# Choosing the site-energy difference for an energy filter

**Exercise**

A chain of sites is to serve as an electron energy filter: only energies inside its allowed bands pass. Neighbouring sites are coupled by the same hopping $t$. The site energies take two values, $\lambda$ apart, in Fibonacci order: each repeated cell is the previous cell followed by the one before it, so the lengths run 3, 5, 8, 13, … sites.

The purpose is to halve the total bandwidth, the summed width of all bands, when the cell is lengthened from 233 to 377 sites. The available settings are $\lambda/t = 4$, 5, 6 and 7.

The curves and diamonds come from diagonalizing this model for non-interacting electrons. For the long cells, only two values of $\lambda$ were calculated.

1. Use the short-cell curves to estimate the long-cell ratio, and test your method on a diamond.
2. Choose the setting.
3. By what factor does the average width of a single band change in this step?

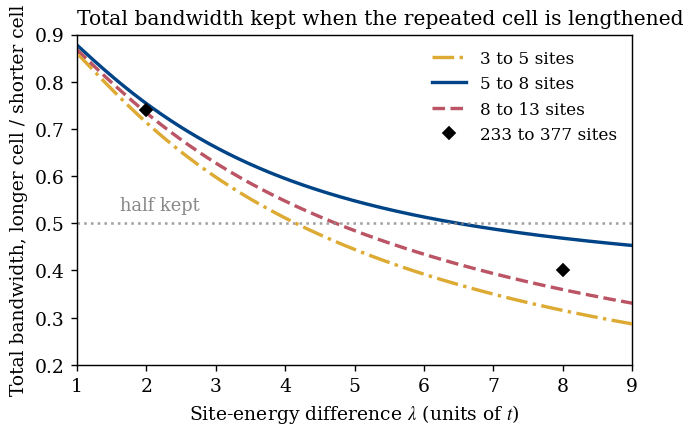

**Solution**

**1. A method and its test.** Follow the curves in order of cell length at the right of the figure: yellow is lowest, the next step (blue) is highest, and the one after (red) falls between them. The loss alternates from step to step, so one curve alone is a poor guide to long cells. Averaging over two consecutive steps removes much of the alternation. Since ratios multiply, the right average is the square root of their product.

At $\lambda=8t$, the curves read about 0.32, 0.47 and 0.36:

$$\sqrt{0.32\times0.47}\approx0.39,\qquad \sqrt{0.47\times0.36}\approx0.41 .$$

Now read the diamond at $\lambda=8t$. It falls between these two averages, although its cells are about thirty times longer or more. The method passes where the curves are well separated.

**2. The setting.** Apply the same two averages to the candidates:

| $\lambda/t$ | yellow and blue | blue and red |
|---|---|---|
| 4 | 0.55 | 0.57 |
| 5 | 0.49 | 0.51 |
| 6 | 0.45 | 0.47 |

At 7 all three curves lie below the dotted line, so both averages do too. Choose $\lambda=5t$, the only setting whose averages enclose one half. This is an interpolation guided by short cells; no long cell was calculated at this setting.

**3. The single band.** A cell of $N$ sites has $N$ bands, so their number grows by $377/233\approx1.62$ while their summed width halves. The average band therefore shrinks to

$$\frac{0.5}{1.62}\approx0.31$$

of its former width. Lengthening the cell gives the filter more passbands, each much narrower on average: the halved total understates how much finer the filter has become.